# The Dirac–Van Vleck vector model for $l^n s$: carbon $2\mathit{s}2p^3$ as four spins

An $s$ electron couples to a term of $l^n$ with spin $S'>0$ to give two terms, of total spin $S=S'\pm\frac12$. The Coulomb interaction separates them by $(2\mathit{S}'+1)G^l/(2l+1)$, where $G^l$ is the radial exchange integral of the two shells. In carbon $1s^2\,2\mathit{s}\,2p^3$, the determinants with $M_L=0$ form a system of four coupled spins that contains every term of the configuration. Its ${}^5S$ and ${}^3S$ terms lie $4G^1/3$ apart.

## Premises and conventions

The results hold under the following premises.

1. The Hamiltonian is nonrelativistic. It consists of kinetic energy, nuclear attraction and the pair repulsion $g=e^2/(4\pi\varepsilon_0r_{12})$.
2. The orbitals are orthonormal and have the form $r^{-1}u(r)Y_{lm}$, with real $u$ and Condon–Shortley phases. Each shell has one radial function, shared by all terms.
3. The Hamiltonian is diagonalised among the determinants of a single configuration. The one-electron energies and the closed shells then add the same constant to every state.

Angular momenta are in units of $\hbar$, and $n$ is the number of electrons in the $l$ shell. A *parent* is a term of $l^n$, computed with the same radial function as $l^ns$, and its quantum numbers carry primes. The $s$ electron has no orbital angular momentum, so $L=L'$.

## Coulomb integrals

In $\langle ab|g|a'b'\rangle$, the orbitals $a$ and $a'$ belong to electron 1, and $b$ and $b'$ to electron 2. The direct and exchange integrals of a pair are $J_{ab}=\langle ab|g|ab\rangle$ and $K_{ab}=\langle ab|g|ba\rangle$. The multipole expansion

$$\frac1{r_{12}}=\sum_{k,q}\frac{4\pi}{2\mathit{k}+1}\,\frac{r_<^k}{r_>^{k+1}}\,Y_{kq}(\Omega_1)\,Y_{kq}^*(\Omega_2),$$

with $r_<$ and $r_>$ the smaller and the larger radius, splits each integral into angular factors and radial integrals

$$R^k[\rho,\rho']=\frac{e^2}{4\pi\varepsilon_0}\iint\rho(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,\rho'(r_2)\,dr_1\,dr_2 .$$

The Slater integrals are $F^k(a,b)=R^k[u_a^2,u_b^2]$ and $G^k(a,b)=R^k[u_au_b,u_au_b]$, where the superscript $k$ is an index.

**Between the $s$ orbital and the $l$ shell.** Since $Y_{00}=1/\sqrt{4\pi}$ is a constant, each angular integral in the exchange element is an orthonormality integral of two spherical harmonics. Electron 1 requires $k=l$ and $q=m$, and electron 2 requires $k=l$ and $q=m'$. The two factors $1/\sqrt{4\pi}$ cancel the $4\pi$ of the expansion, leaving

$$\langle lm,s|g|s,lm'\rangle=K\,\delta_{mm'},\qquad K=\frac{G^l}{2l+1}.\tag{1}$$

The exchange integral is thus the same for all $m$. It is twice the Coulomb self-energy of the overlap density of two orbitals, so $K>0$. In the direct element the spherical $s$ density selects $k=0$, which gives $F^0(l,s)\,\delta_{mm'}$.

**Within the $2p$ shell.** Label the orbitals $m=+1,0,-1$ by $+,0,-$. Parity and the triangle rule allow $k=0$ and $k=2$. The angular factors for $k=2$ are

$$C(m,m')=\sqrt{\frac{4\pi}{5}}\int Y_{1m}^*\,Y_{2,m-m'}\,Y_{1m'}\,d\Omega ,$$

with $C(\pm,\pm)=-\frac15$, $C(0,0)=\frac25$, $C(\pm,0)^2=\frac3{25}$ and $C(+,-)^2=\frac6{25}$. They give $J_{mm'}=F^0+C(m,m)\,C(m',m')\,F^2$ and, for $m\ne m'$, $K_{mm'}=C(m,m')^2F^2$. With the abbreviations $F_0=F^0(2p,2p)$ and $F_2=F^2(2p,2p)/25$, the pair integrals of $2\mathit{s}2p^3$ are:

| Pair of orbitals | $J_{ab}$ | $K_{ab}$ |
|---|---|---|
| $(+,0)$ and $(0,-)$ | $F_0-2F_2$ | $3F_2$ |
| $(+,-)$ | $F_0+F_2$ | $6F_2$ |
| $(s,m)$, each $m$ | $F^0(2\mathit{s},2p)$ | $K=G^1/3$ |

Two electrons in the orbital $+$ repel with $J_{++}=F_0+F_2$.

## Exchange as a spin operator

Let $c^\dagger_{a\mu}$ create an electron in orbital $a$ with spin projection $\mu$. The occupation of that orbital is $N_a=\sum_\mu c^\dagger_{a\mu}c_{a\mu}$. Its spin is $\mathbf s_a=\frac12\sum_{\mu\nu}c^\dagger_{a\mu}\boldsymbol\sigma_{\mu\nu}c_{a\nu}$, where $\boldsymbol\sigma$ denotes the Pauli matrices.

For two different orbitals, the part of the repulsion that preserves both occupations is

$$V_{ab}=J_{ab}N_aN_b+K_{ab}\sum_{\mu\nu}c^\dagger_{a\mu}c^\dagger_{b\nu}c_{a\nu}c_{b\mu}.$$

Anticommuting the two middle operators changes the sign of the second term:

$$V_{ab}=J_{ab}N_aN_b-K_{ab}X_{ab},\qquad X_{ab}=\sum_{\mu\nu}c^\dagger_{a\mu}c_{a\nu}\,c^\dagger_{b\nu}c_{b\mu}.\tag{2}$$

The Pauli completeness relation $\boldsymbol\sigma_{\mu\nu}\cdot\boldsymbol\sigma_{\mu'\nu'}=2\delta_{\mu\nu'}\delta_{\nu\mu'}-\delta_{\mu\nu}\delta_{\mu'\nu'}$ gives $4\,\mathbf s_a\cdot\mathbf s_b=2X_{ab}-N_aN_b$, so

$$X_{ab}=\tfrac12N_aN_b+2\,\mathbf s_a\cdot\mathbf s_b .\tag{3}$$

Equation (3) holds for any occupations. When each orbital holds one electron, $X_{ab}$ interchanges the two spins, and we write it as $P_{ab}=\frac12+2\,\mathbf s_a\cdot\mathbf s_b$. Exchange then acts as $-K_{ab}(\frac12+2\,\mathbf s_a\cdot\mathbf s_b)$, which is Dirac's spin form of the interaction.

## The four-spin model

The configuration $2\mathit{s}2p^3$ has $2\binom63=$ 40 determinants. The Hamiltonian commutes with the total $\mathbf L$ and $\mathbf S$, and every term has components with $M_L=0$. The block $M_L=0$ therefore contains all the term energies.

In this block no $p$ orbital is doubly occupied. Two electrons in orbital $m$ would need the third in orbital $-2\mathit{m}$, which lies outside the shell for $m=\pm1$ and is already full for $m=0$. Each of the four orbitals $s,+,0,-$ thus holds one electron, and the block consists of the 16 determinants

$$c^\dagger_{s\mu_s}\,c^\dagger_{+\mu_+}\,c^\dagger_{0\mu_0}\,c^\dagger_{-\mu_-}\,|1s^2\rangle .$$

We keep this order of the orbitals throughout. A product $c^\dagger_{a\mu}c_{a\nu}$ commutes with the creation operators of the other orbitals, so $P_{ab}$ swaps two spin labels with no further sign.

All 16 determinants have the same orbital occupations, so the repulsion within the block is the sum of (2) over the six pairs. The three direct integrals of the $p$ shell add up to $3F_0-3F_2$. Collecting $3F_0$, $3F^0(2\mathit{s},2p)$ and the constant of premise 3 into $E_0$ gives

$$H=H_p-K\,(P_{s+}+P_{s0}+P_{s-}),\tag{4}$$

$$H_p=E_0-3F_2-3F_2\,(P_{+0}+P_{0-})-6F_2\,P_{+-}.$$

This is a Heisenberg model on four sites. The three $p$ spins form a triangle, and the $s$ spin is joined to each corner by the same coupling $K$.

### Operators that label the terms

Each spin has $\mathbf s_a^2=\frac34$, and $2\,\mathbf s_a\cdot\mathbf s_b=P_{ab}-\frac12$. Squaring the total spin and the parent spin $\mathbf S'=\mathbf s_++\mathbf s_0+\mathbf s_-$ gives

$$\mathbf S^2=\sum_{\text{six pairs}}P_{ab},\qquad \mathbf S'^2=\tfrac34+P_{+0}+P_{0-}+P_{+-}.\tag{5}$$

For the orbital label, define $T_{ab}=\sum_\mu c^\dagger_{a\mu}c_{b\mu}$, which moves an electron from $b$ to $a$. At $M_L=0$,

$$\mathbf L^2=L_-L_+=2\,(T_{0+}+T_{-0})(T_{+0}+T_{0-}).$$

The product $T_{0+}T_{0-}$ would put three electrons into orbital $0$, and $T_{-0}T_{+0}$ would take two out of it, so both vanish on the block. The remaining products follow from the anticommutation relations, which give $T_{ab}T_{ba}=N_a-X_{ab}$. Hence

$$\mathbf L^2=2\,(2-P_{+0}-P_{0-}).\tag{6}$$

Equations (5) and (6) eliminate the swaps from $H_p$:

$$H_p=E_0+F_2\left(\tfrac{15}2-\tfrac32\,\mathbf L^2-6\,\mathbf S'^2\right).\tag{7}$$

Measured from $E_0$, the parent energies are therefore $-15F_2$ for ${}^4S$, $-6F_2$ for ${}^2D$ and $0$ for ${}^2P$.

## Solution by determinants

### $M_S=2$: the quintet

With all four spins up, every $P_{ab}$ equals 1. Equations (5) and (6) give $S=2$, $S'=\frac32$ and $L=0$, so this determinant belongs to ${}^5S$, and

$$E({}^5S)=E_0-15F_2-3\mathit{K} .$$

Subtracting this energy from (4) leaves

$$H-E({}^5S)=\sum_{\text{six pairs}}K_{ab}\,(1-P_{ab}).\tag{8}$$

### $M_S=1$: the triplets

Let $|a\rangle$ be the determinant whose single down spin is in orbital $a$. The swap $P_{ab}$ interchanges $|a\rangle$ and $|b\rangle$ and leaves the other two determinants unchanged. In the order $|s\rangle,|+\rangle,|0\rangle,|-\rangle$, equation (8) becomes

$$H-E({}^5S)=\begin{pmatrix}3\mathit{K}&-K&-K&-K\\-K&K+9F_2&-3F_2&-6F_2\\-K&-3F_2&K+6F_2&-3F_2\\-K&-6F_2&-3F_2&K+9F_2\end{pmatrix}.$$

Multiplication confirms four eigenvectors, none of which depends on $K$ or $F_2$:

| Eigenvector, unnormalised | $E-E({}^5S)$ | Parent | Term |
|---|---|---|---|
| $(1,1,1,1)$ | $0$ | ${}^4S$ | ${}^5S$ |
| $(3,-1,-1,-1)$ | $4\mathit{K}$ | ${}^4S$ | ${}^3S$ |
| $(0,1,-2,1)$ | $K+9F_2$ | ${}^2D$ | ${}^3D$ |
| $(0,1,0,-1)$ | $K+15F_2$ | ${}^2P$ | ${}^3P$ |

The labels follow from (5) and (6). The first two vectors are unchanged by swaps among the $p$ orbitals, so they have $S'=\frac32$ and $L=0$. The third has $P_{+-}=1$ and $P_{+0}+P_{0-}=-1$, which gives $S'=\frac12$ and $L=2$. The fourth has the opposite signs, which gives $S'=\frac12$ and $L=1$. On a vector whose components sum to zero, the six swaps give $\sum P_{ab}=2$, so the last three vectors have $S=1$.

### The two-state problem of ${}^5S$ and ${}^3S$

The two $S$ terms lie in the plane spanned by

$$|A\rangle=|s\rangle,\qquad |B\rangle=\frac{|+\rangle+|0\rangle+|-\rangle}{\sqrt3}.$$

State $A$ is the ${}^4S$ parent with spin projection $\frac32$ and the $s$ spin down. State $B$ is the same parent with projection $\frac12$ and the $s$ spin up. In this basis

$$H=E_0-15F_2-K\begin{pmatrix}0&\sqrt3\\\sqrt3&2\end{pmatrix}.\tag{9}$$

The diagonal entries count the $p$ electrons whose spin is parallel to the $s$ spin: none in $A$ and two in $B$. The off-diagonal entry comes from the three swaps that carry the down spin from $s$ into the $p$ shell, each with amplitude $1/\sqrt3$.

The matrix in (9) has the characteristic equation $\lambda^2-2\lambda-3=0$, with roots $3$ and $-1$. The shifts from the parent energy are $-3\mathit{K}$ and $+K$, and the states are

$$|{}^5S\rangle=\tfrac12|A\rangle+\tfrac{\sqrt3}2|B\rangle,\qquad |{}^3S\rangle=\tfrac{\sqrt3}2|A\rangle-\tfrac12|B\rangle .$$

The single determinant $A$ is thus three quarters triplet and one quarter quintet, and its mean energy lies $K$ below the ${}^3S$ term.

### $M_S=0$: the singlets

For each $p$ orbital $m$, take the determinant with down spins in $s$ and $m$, and add the determinant with all four spins reversed. Call the normalised sum $|w_m\rangle$. The swap $P_{sm}$ leaves $w_m$ unchanged and interchanges the other two sums. The swap of the two $p$ orbitals other than $m$ does the same.

The three sums therefore span an invariant subspace, in which $w_m$ and $w_{m'}$ are linked by the coupling $K+K_{mm'}$. In the order $w_+,w_0,w_-$,

$$H-E({}^5S)=\begin{pmatrix}2\mathit{K}+9F_2&-K-3F_2&-K-6F_2\\-K-3F_2&2\mathit{K}+6F_2&-K-3F_2\\-K-6F_2&-K-3F_2&2\mathit{K}+9F_2\end{pmatrix}.$$

The vector $(1,1,1)$ has eigenvalue 0 and is the $M_S=0$ component of ${}^5S$. The vectors $(1,-2,1)$ and $(1,0,-1)$ have eigenvalues $3\mathit{K}+9F_2$ and $3\mathit{K}+15F_2$. The $p$ swaps act on $|w_m\rangle$ as they do on $|m\rangle$, so the parents of these two are ${}^2D$ and ${}^2P$. In this subspace (5) reduces to $\mathbf S^2=2(\mathbf S'^2-\frac34)$, which vanishes for a doublet parent, so the terms are ${}^1D$ and ${}^1P$.

The spin multiplicities of the six terms add up to $5+3+3+3+1+1=16$, which exhausts the block. With the orbital degeneracies included, they account for all 40 states of the configuration.

## The general statement for $l^n s$

Now let $l$ and $n$ be arbitrary. By (1) and its direct counterpart, the interaction with the $s$ electron moves no electron from one $m$ to another. Within the configuration, the interaction between the two shells is therefore the sum of (2) over the pairs $(m,s)$.

Because $K$ does not depend on $m$, it can be taken outside this sum. Insert (3), with $N_s=1$, $\sum_mN_m=n$ and $\sum_m\mathbf s_m=\mathbf S'$, and write $\mathbf s$ for the spin of the $s$ electron:

$$V_{ls}=nF^0(l,s)-K\left(\frac n2+2\,\mathbf S'\cdot\mathbf s\right).\tag{10}$$

The repulsion within the $l$ shell commutes with $\mathbf S'$ and does not act on $\mathbf s$, so it commutes with (10). Each parent thus keeps its identity, and the exchange term adds a shift $\Delta E$ to its energy. Squaring $\mathbf S=\mathbf S'+\mathbf s$ gives

$$2\,\mathbf S'\cdot\mathbf s=S(S+1)-S'(S'+1)-\tfrac34 ,$$

which equals $S'$ for $S=S'+\frac12$ and $-(S'+1)$ for $S=S'-\frac12$. The result is the **Dirac–Van Vleck vector model**:

$$\Delta E=\begin{cases}-K\left(\dfrac n2+S'\right),&S=S'+\frac12,\\ -K\left(\dfrac n2-S'-1\right),&S=S'-\frac12.\end{cases}\tag{11}$$

The second line requires $S'>0$. The two terms of one parent are separated by

$$E(S'-\tfrac12)-E(S'+\tfrac12)=(2\mathit{S}'+1)\,K=\frac{2\mathit{S}'+1}{2l+1}\,G^l .\tag{12}$$

Since $K>0$, the term of higher spin lies lower. Weighted by the multiplicities $2\mathit{S}'+2$ and $2\mathit{S}'$, the mean of the two shifts is $-nK/2$ for every parent. For a full shell, $n=4l+2$ and $S'=0$, and the first line of (11) gives $-G^l$.

## Comparison with the four-spin model

The third column below holds the eigenvalues of the determinant matrices, with $E({}^5S)$ added back. The last column is (11) for $n=3$.

| Term | Parent | $E-E_0$ from determinants | Parent energy (7) | $\Delta E$ from (11) |
|---|---|---|---|---|
| ${}^5S$ | ${}^4S$ | $-15F_2-3\mathit{K}$ | $-15F_2$ | $-3\mathit{K}$ |
| ${}^3S$ | ${}^4S$ | $-15F_2+K$ | $-15F_2$ | $+K$ |
| ${}^3D$ | ${}^2D$ | $-6F_2-2\mathit{K}$ | $-6F_2$ | $-2\mathit{K}$ |
| ${}^1D$ | ${}^2D$ | $-6F_2$ | $-6F_2$ | $0$ |
| ${}^3P$ | ${}^2P$ | $-2\mathit{K}$ | $0$ | $-2\mathit{K}$ |
| ${}^1P$ | ${}^2P$ | $0$ | $0$ | $0$ |

In each row the determinantal energy is the sum of the last two columns. For any choice of radial functions it follows that

$$E({}^3S)-E({}^5S)=2\,[E({}^1D)-E({}^3D)]=2\,[E({}^1P)-E({}^3P)]=\tfrac43G^1 .$$

**A doubly occupied orbital.** The derivation of (10) covers double occupancy, which is absent from the four-spin block. The determinant with two electrons in $+$, one up spin in $0$ and one up spin in $s$ has $M_L=2$ and $M_S=1$, so it belongs to ${}^3D$. Its $p$ shell contributes $J_{++}+2\mathit{J}_{+0}-K_{+0}=3F_0-6F_2$. Two of its $p$ electrons are parallel to the $s$ spin and contribute $-2\mathit{K}$. The total is $E_0-6F_2-2\mathit{K}$, in agreement with the table.

**The role of equal couplings.** Replace $K$ in (4) by three independent couplings $K_{s+}$, $K_{s0}$ and $K_{s-}$. Between the normalised $M_S=1$ eigenvectors found above, the Hamiltonian then has the elements

$$\langle{}^3S|H|{}^3D\rangle=-\frac{\sqrt2}{3}\,(K_{s+}-2\mathit{K}_{s0}+K_{s-}),\qquad \langle{}^3S|H|{}^3P\rangle=-\sqrt{\frac23}\,(K_{s+}-K_{s-}).$$

These elements mix the quartet parent with the doublet parents, and both vanish if and only if the three couplings are equal. The $m$-independence in (1) is thus the condition for $S'$ to be a good quantum number of the four-spin model.

## Numbers for a hydrogenic model of carbon

Take hydrogenic radial functions for $1s$, $2\mathit{s}$ and $2p$ with one assumed effective charge $Z=$ 3. The common charge keeps the orbitals orthogonal, as premise 2 requires. The energies below belong to this model atom.

With the Bohr radius $a_0$ and $x=Zr/a_0$, write $u=\sqrt{Z/a_0}\,f(x)$, where

$$f_{2\mathit{s}}=\frac{x(2-x)\,e^{-x/2}}{2\sqrt2},\qquad f_{2p}=\frac{x^2e^{-x/2}}{2\sqrt6}.$$

The regions $r_1<r_2$ and $r_1>r_2$ contribute equally to a radial integral with two equal densities. If $\rho(x)$ is the corresponding product of two functions $f$ and $E_h$ is the Hartree energy,

$$R^k=2ZE_h\int_0^\infty dx\;x^k\rho(x)\int_x^\infty dy\;\frac{\rho(y)}{y^{k+1}} .$$

For $G^1$, $\rho=f_{2\mathit{s}}f_{2p}$ and the inner integral is $-x^2e^{-x}/(8\sqrt3)$. For $F^2$, $\rho=f_{2p}^2$ and the inner integral is $(1+x)e^{-x}/24$. The outer integrals follow from $\int_0^\infty x^je^{-2x}dx=j!/2^{j+1}$:

$$G^1=\frac{ZE_h}{96}\int_0^\infty x^6(x-2)\,e^{-2x}dx=\frac{45}{512}ZE_h,$$

$$F^2=\frac{ZE_h}{288}\int_0^\infty x^6(1+x)\,e^{-2x}dx=\frac{45}{512}ZE_h .$$

Both integrals equal 7.17 eV, so $K=$ 2.39 eV and $F_2=$ 0.287 eV. In the table all energies are in eV. The last column comes from numerical diagonalisation of the $16\times16$ matrix (4), without use of (11).

| Term | Parent energy (7), from $E_0$ | $\Delta E$ from (11) | Height above ${}^5S$, vector model | Height above ${}^5S$, diagonalisation |
|---|---|---|---|---|
| ${}^5S$ | -4.30 | -7.17 | 0 | 0 |
| ${}^3D$ | -1.72 | -4.78 | 4.97 | 4.97 |
| ${}^3P$ | 0 | -4.78 | 6.70 | 6.70 |
| ${}^3S$ | -4.30 | 2.39 | 9.57 | 9.57 |
| ${}^1D$ | -1.72 | 0 | 9.76 | 9.76 |
| ${}^1P$ | 0 | 0 | 11.48 | 11.48 |

The order of terms from different parents depends on $K/F_2$, which is $25/3$ for these functions, whatever the value of $Z$. The difference $E({}^1D)-E({}^3S)=9F_2-K$ is therefore positive in the model, and equals 0.19 eV. The ${}^3S$ term comes from the lowest parent, yet it lies above both ${}^3D$ and ${}^3P$.

Adding the shifts (11) to the parent energies (7) gives the six term energies, plotted here from $E_0$ in units of $F_2$ against $K/F_2$. Each parent splits into two terms as $K$ grows from zero, and ${}^3S$, the only term that rises, crosses ${}^3D$ at $K/F_2=3$, ${}^3P$ at $5$ and ${}^1D$ at $9$. The vertical line marks the hydrogenic ratio $K/F_2=$ 8.33, just short of the crossing with ${}^1D$.

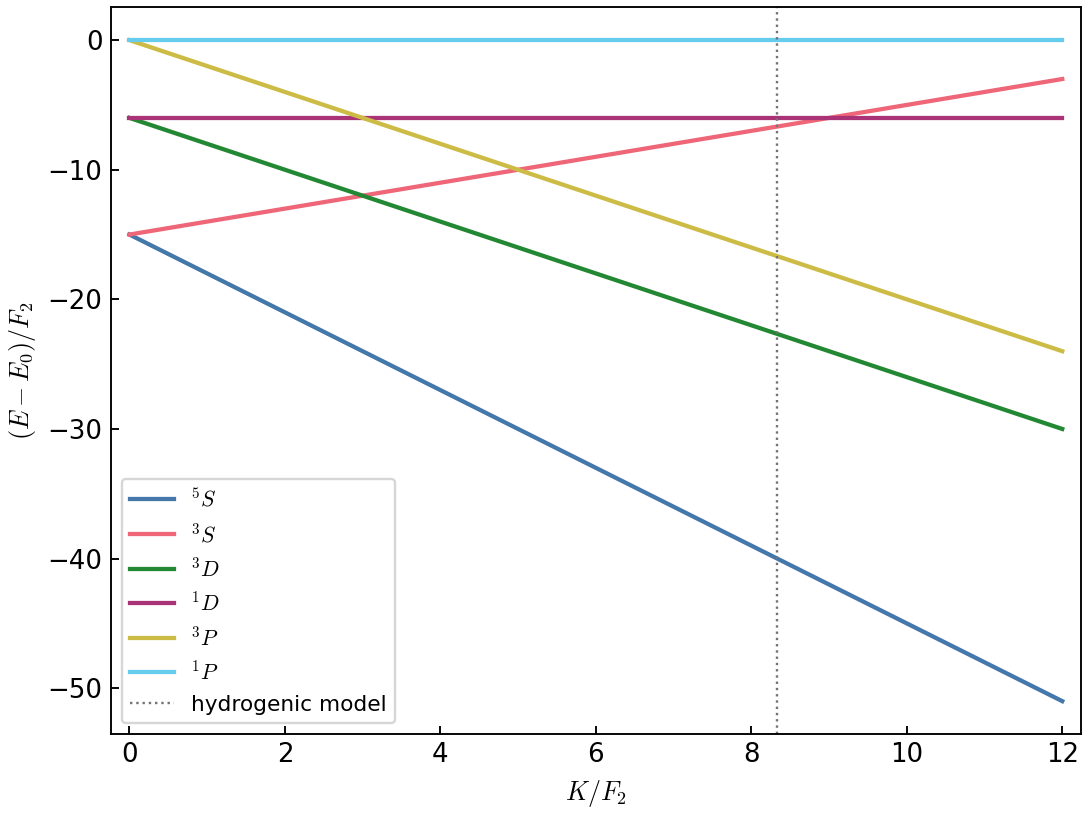

By (12), each doublet parent splits by $2\mathit{K}=$ 4.78 eV. The quartet parent splits by twice that amount, which places ${}^3S$ at $4\mathit{K}=$ 9.57 eV above ${}^5S$.